# Critical nucleus for a solid deposited by a gas reaction

**The result.** A gas reaction deposits one mole of a pure solid with equilibrium constant $K$, and the gas has the reaction quotient $Q<K$. With $S=K/Q$, a spherical nucleus of the solid has the critical radius and the barrier

$$r^*=\frac{2\gamma V_m}{RT\ln S},\qquad W^*=\frac{16\pi\gamma^3V_m^2}{3\,(RT\ln S)^2},$$

where $\gamma$ is the solid–gas interface energy per area, $V_m$ the molar volume of the solid, and $W^*$ an energy per nucleus.

**Premises.**

- The temperature $T$ and the total pressure $p$ are fixed, and the gas is an ideal mixture.
- The solid is pure, incompressible and free of shear strain, and it keeps its bulk properties down to the size of the nucleus.
- $\gamma$ is positive and independent of orientation, radius and gas composition.
- The radius is a continuous variable.

The comments below take up the phrases of the result one by one. The running example is

$$\mathrm{SiH_4(g)\rightleftharpoons Si(s)+2\,H_2(g)}.$$

## 1. "equilibrium constant $K$, quotient $Q$"

Let $\nu_i$ be the stoichiometric number of gas species $i$, positive for products and negative for reactants, per mole of solid deposited. In the example $\nu_{\mathrm{SiH_4}}=-1$ and $\nu_{\mathrm{H_2}}=2$. The chemical potential of an ideal gas species is

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.$$

Let $\mu_s(T,p)$ be the chemical potential of the bulk solid at the working pressure. When one mole of bulk solid forms at fixed gas composition, the Gibbs energy changes by

$$\Delta_rG=\mu_s+\sum_i\nu_i\mu_i=\Big(\mu_s+\sum_i\nu_i\mu_i^\circ\Big)+RT\ln Q,\qquad Q=\prod_i\Big(\frac{p_i}{p^\circ}\Big)^{\nu_i}.$$

The solid contributes no factor to $Q$, because its chemical potential stands in the bracket. The convention for $K$ is

$$-RT\ln K=\mu_s(T,p)+\sum_i\nu_i\mu_i^\circ(T).$$

It refers the gases to $p^\circ$ and the solid to the working pressure. Subtraction gives

$$\Delta_rG=-RT\ln\frac KQ=-RT\ln S .$$

Bulk deposition lowers the Gibbs energy when $S>1$. The order of the ratio follows from this sign: the quotient stands in the denominator, since a gas rich in reactant has a small $Q$. For the example,

$$Q=\frac{(p_{\mathrm{H_2}}/p^\circ)^2}{p_{\mathrm{SiH_4}}/p^\circ},\qquad S=\frac{K\,p_{\mathrm{SiH_4}}\,p^\circ}{p_{\mathrm{H_2}}^2}.$$

## 2. "deposits one mole of a pure solid"

Suppose the same reaction is written for $\nu$ moles of solid. Every stoichiometric number is then multiplied by $\nu$, so the new constant is $K_\nu=K^\nu$ and the new quotient is $Q_\nu=Q^\nu$. The driving energy per mole of solid becomes

$$RT\ln S=\frac{RT}{\nu}\ln\frac{K_\nu}{Q_\nu},\qquad S=\Big(\frac{K_\nu}{Q_\nu}\Big)^{1/\nu}.$$

The exponent $1/\nu$ makes $r^*$ and $W^*$ independent of how the equation is written. Without it, the logarithm would be $\nu$ times too large, the radius would come out too small by the factor $\nu$, and the barrier by the factor $\nu^2$. The molar volume $V_m$ belongs to the same one mole of solid.

## 3. "$S=K/Q$" read as a pressure ratio

Hold $T$, $p$ and $p_{\mathrm{H_2}}$ fixed, with a nonreacting diluent such as argon taking up changes of the silane pressure. The silane pressure in equilibrium with bulk solid follows from $Q=K$:

$$p_{\rm eq}=\frac{p_{\mathrm{H_2}}^2}{K\,p^\circ},\qquad S=\frac{p_{\mathrm{SiH_4}}}{p_{\rm eq}} .$$

The ratio appears to the first power because one mole of silane delivers one mole of solid. In terms of hydrogen, the same $S$ varies as $p_{\mathrm{H_2}}^{-2}$ at fixed silane pressure and fixed total pressure.

A change of total pressure at fixed mole fractions $y_i$ acts differently. Here

$$Q=\frac{y_{\mathrm{H_2}}^2}{y_{\mathrm{SiH_4}}}\,\frac{p}{p^\circ}.$$

The incompressible solid has $\partial\mu_s/\partial p=V_m$, so $\partial\ln K/\partial p=-V_m/RT$. Together,

$$\Big(\frac{\partial\ln S}{\partial\ln p}\Big)_{T,y}=-1-\frac{pV_m}{RT}.$$

Both terms are negative. Compressing the mixture therefore lowers $S$ and, as long as $S$ stays above one, enlarges the critical nucleus.

## 4. "the gas has the quotient $Q$", although the nucleus consumes gas

The formation of a nucleus changes the gas composition, so the use of a constant $Q$ needs a limit. Let the vessel hold $N_i$ moles of each gas, and let $\xi$ moles of solid form. The amounts become $N_i+\nu_i\xi$, and the Gibbs energy of the gas is

$$G_g(\xi)=\sum_i(N_i+\nu_i\xi)\,\mu_i(\xi).$$

Its derivative contains $\sum_i\nu_i\mu_i$ and $\sum_i(N_i+\nu_i\xi)\,d\mu_i/d\xi$. The second sum vanishes by the Gibbs–Duhem relation at fixed $T$ and $p$. Hence

$$\frac{dG_g}{d\xi}=\sum_i\nu_i\mu_i(\xi).$$

For silane in hydrogen, with $N=N_{\mathrm{SiH_4}}+N_{\mathrm{H_2}}$, the quotient is

$$Q(\xi)=\frac{(N_{\mathrm{H_2}}+2\xi)^2}{(N_{\mathrm{SiH_4}}-\xi)(N+\xi)}\,\frac p{p^\circ},$$

and its initial drift is

$$\frac{d\ln Q}{d\xi}\Big|_{0}=\frac4{N_{\mathrm{H_2}}}+\frac1{N_{\mathrm{SiH_4}}}-\frac1N .$$

If all gas amounts grow in proportion while $\xi$ stays fixed, this drift tends to zero as the inverse of the gas amount. In that limit $Q$ is a constant, and the gas and the bulk part of the solid together contribute $-\xi RT\ln S$. This large-reservoir limit is a further premise of the result.

## 5. "a spherical nucleus"

With $\gamma$ independent of orientation, the interface energy is $\gamma A$, where $A$ is the area. By the isoperimetric theorem, the sphere has the smallest area at given volume, so it gives the lowest energy for each amount of solid. A sphere of radius $r$ contains

$$\xi=\frac{4\pi r^3}{3V_m}$$

moles. The work of forming it from the gas is therefore

$$W(r)=4\pi r^2\gamma-\frac{4\pi r^3}{3V_m}RT\ln S .$$

The curved interface may put the interior of the nucleus under an excess pressure. This adds no third term. At fixed $T$, the Helmholtz energy of a solid under hydrostatic pressure changes by $-p_{\rm in}\,dV$, which is zero for an incompressible solid. It stays at $\xi[\mu_s(p)-pV_m]$ whatever the internal pressure $p_{\rm in}$. The work against the surrounding gas adds $p\,\xi V_m$, and the sum is $\xi\mu_s(p)$, the value already used.

## 6. "critical radius"

The derivative of the work is

$$\frac{dW}{dr}=8\pi r\gamma-\frac{4\pi r^2}{V_m}RT\ln S=4\pi r\Big(2\gamma-\frac{r\,RT\ln S}{V_m}\Big).$$

For $r>0$ it vanishes where the bracket does, which gives

$$r^*=\frac{2\gamma V_m}{RT\ln S}.$$

The second derivative is

$$\frac{d^2W}{dr^2}=8\pi\gamma-\frac{8\pi r}{V_m}RT\ln S .$$

At $r^*$ the second term equals $16\pi\gamma$, so the curvature is $-8\pi\gamma$. The stationary point is a maximum.

If $S\le1$, the bracket in $dW/dr$ is positive for every $r>0$. The work then rises with size, and no critical nucleus exists.

## 7. "barrier"

At the critical radius $RT\ln S/V_m=2\gamma/r^*$. The volume term becomes

$$-\frac{4\pi r^{*3}}3\,\frac{2\gamma}{r^*}=-\frac23\,(4\pi r^{*2}\gamma).$$

It cancels two thirds of the interface energy, and one third remains:

$$W^*=\frac{4\pi}{3}\gamma r^{*2}=\frac{4\pi\gamma}{3}\,\frac{4\gamma^2V_m^2}{(RT\ln S)^2}=\frac{16\pi\gamma^3V_m^2}{3(RT\ln S)^2}.$$

The same substitution puts the whole curve into a form without material parameters. With $x=r/r^*$,

$$\frac{W}{W^*}=3x^2-2x^3 .$$

The curve passes through zero at $x=3/2$. Between $x=1$ and $x=3/2$ a nucleus lowers its energy by growing, although its energy is still above that of the gas without a nucleus. The condition for downhill growth is thus $r>r^*$, and the condition for a negative total work is $r>3r^*/2$.

## 8. "critical" as an equilibrium

The interface energy changes with the amount of solid as

$$\frac{d(\gamma A)}{d\xi}=\gamma\,\frac{8\pi r\,dr}{4\pi r^2\,dr/V_m}=\frac{2\gamma V_m}{r}.$$

A particle of radius $r$ is in equilibrium with a gas of quotient $Q_r$ when this term balances the bulk driving energy, $RT\ln(K/Q_r)=2\gamma V_m/r$. Hence

$$Q_r=K\exp\Big(-\frac{2\gamma V_m}{rRT}\Big).$$

The condition $Q_r=Q$ returns $r=r^*$. In the example at fixed hydrogen and total pressure, the silane pressure in equilibrium with the particle is

$$p_r=p_{\rm eq}\exp\Big(\frac{2\gamma V_m}{rRT}\Big).$$

The small particle needs more silane than the bulk solid does. If $r<r^*$, then $p_r$ exceeds the actual silane pressure, and the particle lowers its energy by returning to the gas. If $r>r^*$, the inequality is reversed and growth lowers the energy. The equilibrium at $r^*$ is therefore unstable at fixed gas composition.

Integrating the net energy per mole gives the barrier a second time:

$$W^*=\int_0^{r^*}\Big(\frac{2\gamma V_m}{r}-RT\ln S\Big)\frac{4\pi r^2}{V_m}\,dr
=4\pi\gamma r^{*2}-\frac{4\pi r^{*3}}{3V_m}RT\ln S .$$

## 9. "an energy per nucleus"

The formula contains the molar quantities $V_m$ and $RT$, yet its result carries no "per mole". Let $v=V_m/N_A$ be the volume per formula unit of the solid; for silicon the formula unit is one atom. Since $R=N_Ak_B$, the Avogadro constant cancels:

$$\frac{V_m}{RT\ln S}=\frac{v}{k_BT\ln S},\qquad W^*=\frac{16\pi\gamma^3v^2}{3(k_BT\ln S)^2}.$$

The quantity to compare with the barrier is thus $k_BT$. The number of formula units in the critical nucleus is

$$n^*=\frac{4\pi r^{*3}}{3v}.$$

Multiplication by $k_BT\ln S=2\gamma v/r^*$ gives $n^*k_BT\ln S=8\pi\gamma r^{*2}/3$, which is twice the barrier. Therefore

$$W^*=\frac12\,n^*k_BT\ln S .$$

## 10. What a change of gas or interface does to the barrier

Write $D=RT\ln S$. The work depends on $D$ directly and through $r^*$. The second dependence drops out to first order because $\partial W/\partial r=0$ at $r^*$. So

$$\frac{dW^*}{dD}=-\frac{4\pi r^{*3}}{3V_m},\qquad\Big(\frac{\partial W^*}{\partial\ln S}\Big)_{T,\gamma,V_m}=-n^*k_BT .$$

At fixed total pressure, $\ln S$ changes by $+1$ per unit of $\ln p_{\mathrm{SiH_4}}$ and by $-2$ per unit of $\ln p_{\mathrm{H_2}}$. Thus

$$\frac{\partial W^*}{\partial\ln p_{\mathrm{SiH_4}}}=-n^*k_BT,\qquad
\frac{\partial W^*}{\partial\ln p_{\mathrm{H_2}}}=2n^*k_BT .$$

Each derivative holds the other reactive pressure fixed, and the diluent keeps $p$ constant.

The same argument for the interface energy gives $\partial W^*/\partial\gamma=4\pi r^{*2}$, the area of the critical nucleus. Since $4\pi r^{*2}\gamma=3W^*$, a small relative change of $\gamma$ changes the barrier by three times that relative amount.

## 11. From a free sphere to a cap on a substrate

Let the solid form a spherical cap on a flat, rigid substrate. Let $r$ be the radius of curvature, $\theta$ the contact angle measured through the solid, and $u=\cos\theta$. The cap has volume, curved area and base area

$$V=\frac{\pi r^3}{3}(1-u)^2(2+u),\qquad 2\pi r^2(1-u),\qquad \pi r^2(1-u^2).$$

The base replaces substrate–gas interface, of energy $\gamma_{wg}$ per area, by substrate–solid interface, of energy $\gamma_{ws}$. Define $w=(\gamma_{wg}-\gamma_{ws})/\gamma$ and take $-1<w<1$. The interface energy of the cap relative to the bare substrate is

$$E=\pi r^2\gamma\,[\,2(1-u)-w(1-u^2)\,].$$

The angle follows from the lowest $E$ at fixed volume. Constant $V$ requires

$$\Big(\frac{\partial r}{\partial u}\Big)_V=\frac{r(1+u)}{(2+u)(1-u)}.$$

Inserting this in the total derivative of $E$ gives

$$\Big(\frac{\partial E}{\partial u}\Big)_V=2\pi r^2\gamma\Big[-(1-wu)+\frac{(1+u)\,(2-w(1+u))}{2+u}\Big]=\frac{2\pi r^2\gamma\,(u-w)}{2+u}.$$

The derivative is negative for $u<w$ and positive for $u>w$. The minimum lies at $\cos\theta=w$, which is Young's relation. With $u=w$,

$$E=4\pi r^2\gamma f,\qquad V=\frac{4\pi r^3}3f,\qquad f=\frac{(1-w)^2(2+w)}4 .$$

Both terms of the work carry the same factor $f$, which does not depend on $r$. The cap therefore has the critical radius of curvature $r^*$ of the free sphere, the barrier $fW^*$ and $fn^*$ formula units. Because $f$ falls steadily from 1 at $w=-1$ to 0 at $w=1$, the substrate lowers the barrier throughout this interval.

## 12. Numerical illustration: a model of Si from SiH₄ in H₂

The temperature is 900 K. The partial pressures are 10⁵ Pa of hydrogen and 1 Pa of silane, and the standard pressure is 10⁵ Pa. The model solid has an assumed molar volume of 12 cm³/mol and an assumed interface energy of 1.2 J/m². The equilibrium constant at the working pressure is assumed to be 5 × 10⁶. The results below are those of this model.

The quotient and the supersaturation are

$$Q=\frac{(p_{\mathrm{H_2}}/p^\circ)^2}{p_{\mathrm{SiH_4}}/p^\circ},\qquad S=\frac KQ,$$

with the values $Q=$ 1.00 × 10⁵ and $S=$ 50. The driving energy $RT\ln S$ is 29.3 kJ/mol. The formulas for the free sphere then give:

| Quantity | Value |
|---|---|
| critical radius $r^*$ | 0.984 nm |
| atoms in the critical nucleus $n^*$ | 200 |
| barrier $W^*$ | 30.4 eV |
| barrier in thermal units $W^*/k_BT$ | 392 |

For a cap on a substrate with an assumed wetting parameter $w=$ 0.5, the factor is $f=$ 0.156. The radius of curvature stays at 0.984 nm. The barrier falls to 4.74 eV, or 61.2 in units of $k_BT$, and the critical cap contains 31.3 atoms.

How does the silane pressure shift the critical radius and the barrier of the free sphere? The plot shows the work $W(r)$ at three silane pressures, with the temperature at 900 K, the hydrogen pressure at 10⁵ Pa, and $K$, $\gamma$ and $V_m$ at their model values. With more silane the maximum becomes lower and moves to a smaller radius.

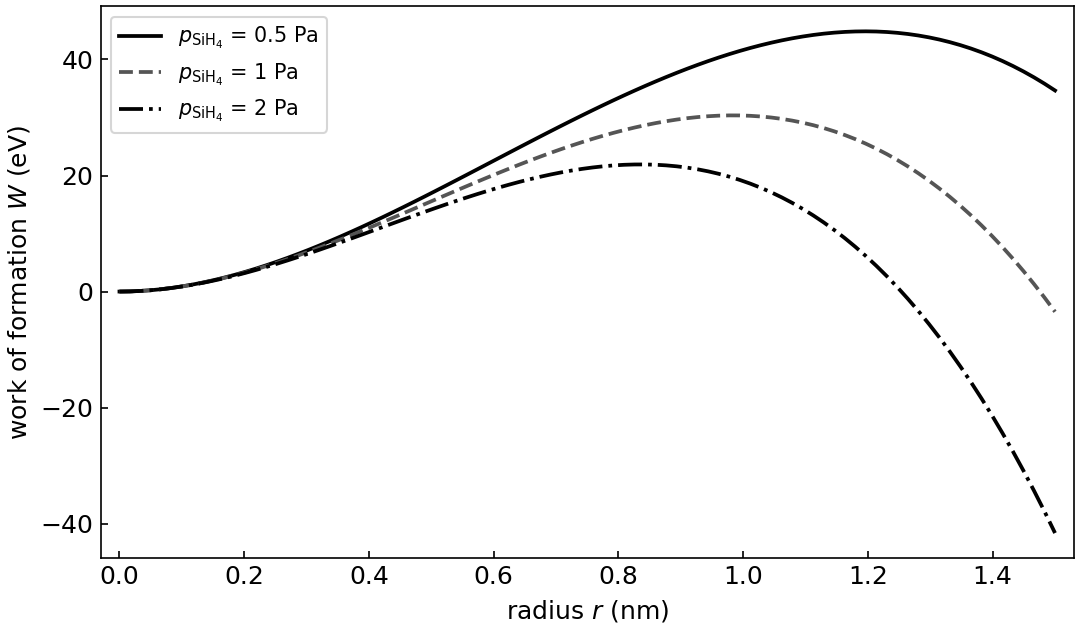

